# How far can injected interstitials slow a dopant?

Dear colleague,

Injecting self-interstitials speeds up the part of dopant diffusion that they carry and, through recombination, starves the part carried by vacancies. The net effect can be a retardation, and it has a floor. The six problems below derive this floor and turn it into a marker-layer width for your arsenic anneal.

**Conventions.** $C_I$ and $C_V$ are the concentrations of interstitials and vacancies, summed over charge states. A star marks the thermal equilibrium value at the same temperature and Fermi level. Temperature and Fermi level are uniform and constant, so no field drives the dopant. $C_I$ and $C_V$ are uniform in space but may vary in time. I write $s=C_I/C_I^*$, so interstitial injection means $s>1$.

## Problem 1. Two carriers, one diffusivity

A substitutional dopant of concentration $C_s$ moves only as dopant–interstitial and dopant–vacancy pairs, with pair diffusivities $d_I$ and $d_V$. Pairing is in local equilibrium. Express the dopant diffusivity $D$, defined by the flux $J=-D\,\partial C_s/\partial x$, through the defect concentrations.

**Solution.** Mass action gives the pair concentrations $K_I C_s C_I$ and $K_V C_s C_V$, with constant $K_I$ and $K_V$. Since $C_I$ and $C_V$ are uniform, the summed pair flux is

$$J=-\left(d_IK_IC_I+d_VK_VC_V\right)\frac{\partial C_s}{\partial x}.$$

The bracket is $D$. At equilibrium it becomes $D^*=d_IK_IC_I^*+d_VK_VC_V^*$. Define the interstitial fraction at equilibrium,

$$f_I=\frac{d_IK_IC_I^*}{D^*},\qquad 0<f_I<1 .$$

The vacancy fraction is then $1-f_I$, and division by $D^*$ yields

$$\frac{D}{D^*}=f_I\frac{C_I}{C_I^*}+(1-f_I)\frac{C_V}{C_V^*}.$$

## Problem 2. Recombination ties the carriers together

Interstitials and vacancies annihilate at the rate $kC_IC_V$ and are generated as pairs at a thermal rate $G$, which injection does not change. Let these two rates balance locally at every moment. Reduce $D/D^*$ to a function of $s$.

**Solution.** At thermal equilibrium the balance reads $G=kC_I^*C_V^*$. Under injection it reads $G=kC_IC_V$. Hence

$$C_IC_V=C_I^*C_V^*,\qquad \frac{C_V}{C_V^*}=\frac1s .$$

An interstitial supersaturation therefore comes with a vacancy undersaturation, and

$$\frac{D}{D^*}=g(s)=f_Is+\frac{1-f_I}{s}.$$

## Problem 3. The floor

Find the smallest value of $g(s)$ over all $s>0$, and the place where it occurs.

**Solution.** Complete the square:

$$g(s)-2\sqrt{f_I(1-f_I)}=\left(\sqrt{f_Is}-\sqrt{\frac{1-f_I}{s}}\right)^2\ge 0 .$$

The square vanishes when $f_Is=(1-f_I)/s$, which has one positive solution. Thus

$$g_{\min}=2\sqrt{f_I(1-f_I)}\quad\text{at}\quad s_{\min}=\sqrt{\frac{1-f_I}{f_I}} .$$

At the floor the two carriers contribute equally, $\sqrt{f_I(1-f_I)}$ each. Moving to larger $s$ adds more interstitial transport than it removes vacancy transport; moving to smaller $s$ does the reverse.

## Problem 4. Which dopants can be retarded by interstitials?

The minimum in Problem 3 may lie on either side of $s=1$. Determine for which $f_I$, and for which $s>1$, injection gives $D<D^*$.

**Solution.** The difference from the equilibrium value factors:

$$g(s)-1=\frac{(s-1)\left[f_Is-(1-f_I)\right]}{s}.$$

For $s>1$ its sign is that of the square bracket. Retardation requires

$$1<s<s_n,\qquad s_n=\frac{1-f_I}{f_I}.$$

This window exists if and only if $s_n>1$, that is, $f_I<1/2$. Interstitial injection can therefore retard only dopants with $f_I<1/2$. For them $s_{\min}=\sqrt{s_n}$ lies inside the window, so injection can reach the floor. At $s_n$ the dopant is back at $D^*$, and beyond $s_n$ it is enhanced.

The diffusivity ratio $D/D^*$ is plotted against the supersaturation $s$ for three interstitial fractions, each held fixed along its curve. The two curves with $f_I<1/2$ dip below the equilibrium line, pass through their floors and cross the line again at $s_n$; the smaller $f_I$ gives the deeper floor and the wider window. At $f_I=1/2$ the window has closed, and the curve rises from $s=1$ onward.

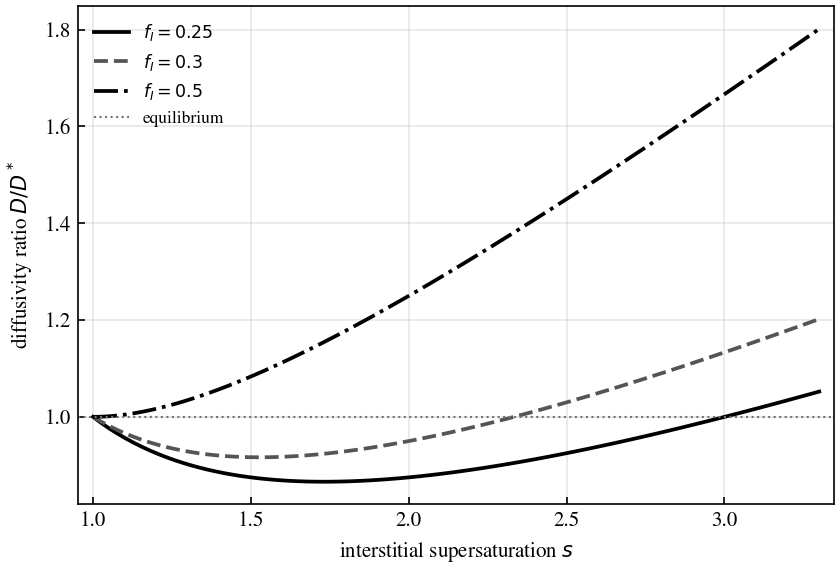

For $f_I>1/2$ the minimum lies at $s<1$, and reaching it takes an interstitial undersaturation.

## Problem 5. What a marker layer records

In an experiment $s$ may drift during the anneal, and you read a profile, not a diffusivity. Let a buried marker spread in one dimension, far from any surface, with so few pairs that $C_s$ can be taken as the whole dopant concentration. Let $\rho$ be the increase of the profile's variance $\sigma^2$ during an anneal of length $t$ with injection, divided by the increase during an equally long anneal at equilibrium. What does the floor say about $\rho$, and what does $\rho$ say about $f_I$?

**Solution.** The profile obeys $\partial C_s/\partial t=D(t)\,\partial^2C_s/\partial x^2$. Multiply by $(x-\bar x)^2$, where $\bar x$ is the constant mean position, and integrate by parts twice. The boundary terms vanish, and after division by the dose

$$\frac{d\sigma^2}{dt}=2D(t),\qquad \rho=\frac1t\int_0^t g\big(s(t')\big)\,dt'\ \ge\ 2\sqrt{f_I(1-f_I)} .$$

The floor thus holds for every injection history, and holding $s=s_{\min}$ throughout attains it.

Now suppose that $s\ge1$ throughout and that you find $\rho<1$. Then $g<1$ at some time, so $f_I<1/2$ by Problem 4. Squaring the inequality gives $(1-2f_I)^2\ge1-\rho^2$, and with $1-2f_I>0$

$$f_I\le\frac{1-\sqrt{1-\rho^2}}{2}.$$

A made-up reading $\rho=$ 0.9 would place $f_I$ at or below 0.282. Given $s\ge1$ throughout, one retardation measurement sets an upper limit on $f_I$ without any further knowledge of $s(t)$.

## Problem 6. Arsenic in silicon under weak injection

Model arsenic in silicon by an assumed $f_I=$ 0.4. Call the injection weak while $1<s\le s_n$.

(a) Find the deepest retardation and the supersaturation that produces it.

(b) Let $s$ fall linearly in time from $s_n$ to 1 during the anneal. Find $\rho$.

(c) A marker starts with a standard deviation of 10 nm and is annealed for 3600 s. With an assumed $D^*=$ 10⁻¹⁵ cm²/s, by how much can injection narrow the final profile relative to the equilibrium anneal?

**Solution.** (a) Problem 3 gives $s_{\min}=$ 1.22 and $g_{\min}=$ 0.9798. The deepest retardation is 2.02 %. Problem 4 gives the neutral point $s_n=$ 1.50. The formulas of Problem 2 fill the table:

| Condition | $s$ | $C_V/C_V^*$ | $D/D^*$ |
|---|---|---|---|
| equilibrium | 1 | 1 | 1 |
| below the optimum | 1.1 | 0.909 | 0.9855 |
| optimum | 1.22 | 0.816 | 0.9798 |
| neutral point | 1.50 | 0.667 | 1.0000 |
| beyond the weak range | 2 | 0.500 | 1.1000 |

The last row is an enhancement: more injection has turned the effect around.

(b) The time average of $s$ is $(1+s_n)/2=1/(2f_I)$. The time average of $1/s$ is $\ln s_n/(s_n-1)$, with $s_n-1=(1-2f_I)/f_I$. Therefore

$$\rho=\frac12+\frac{f_I(1-f_I)}{1-2f_I}\ln\frac{1-f_I}{f_I},$$

which equals 0.9866. This ramp retards the marker by 1.34 %, less than the floor allows, because $s$ passes through $s_{\min}$ without staying there.

(c) By Problem 5 the final standard deviations are

$$\sigma_{\rm eq}=\sqrt{\sigma_0^2+2D^*t},\qquad \sigma_{\rm floor}=\sqrt{\sigma_0^2+2g_{\min}D^*t}.$$

They come to 28.64 nm and 28.38 nm. The greatest narrowing that any injection history can produce in this model is their difference, 0.255 nm. To detect the retardation in this anneal, your comparison of the two widths must resolve a difference no larger than that.

If the variance ratio $\rho$ instead fell below 0.9798 by more than its uncertainty, the model with this $f_I$ would be refuted: either $f_I$ is different, or one of the premises, such as local recombination equilibrium, does not hold in the sample.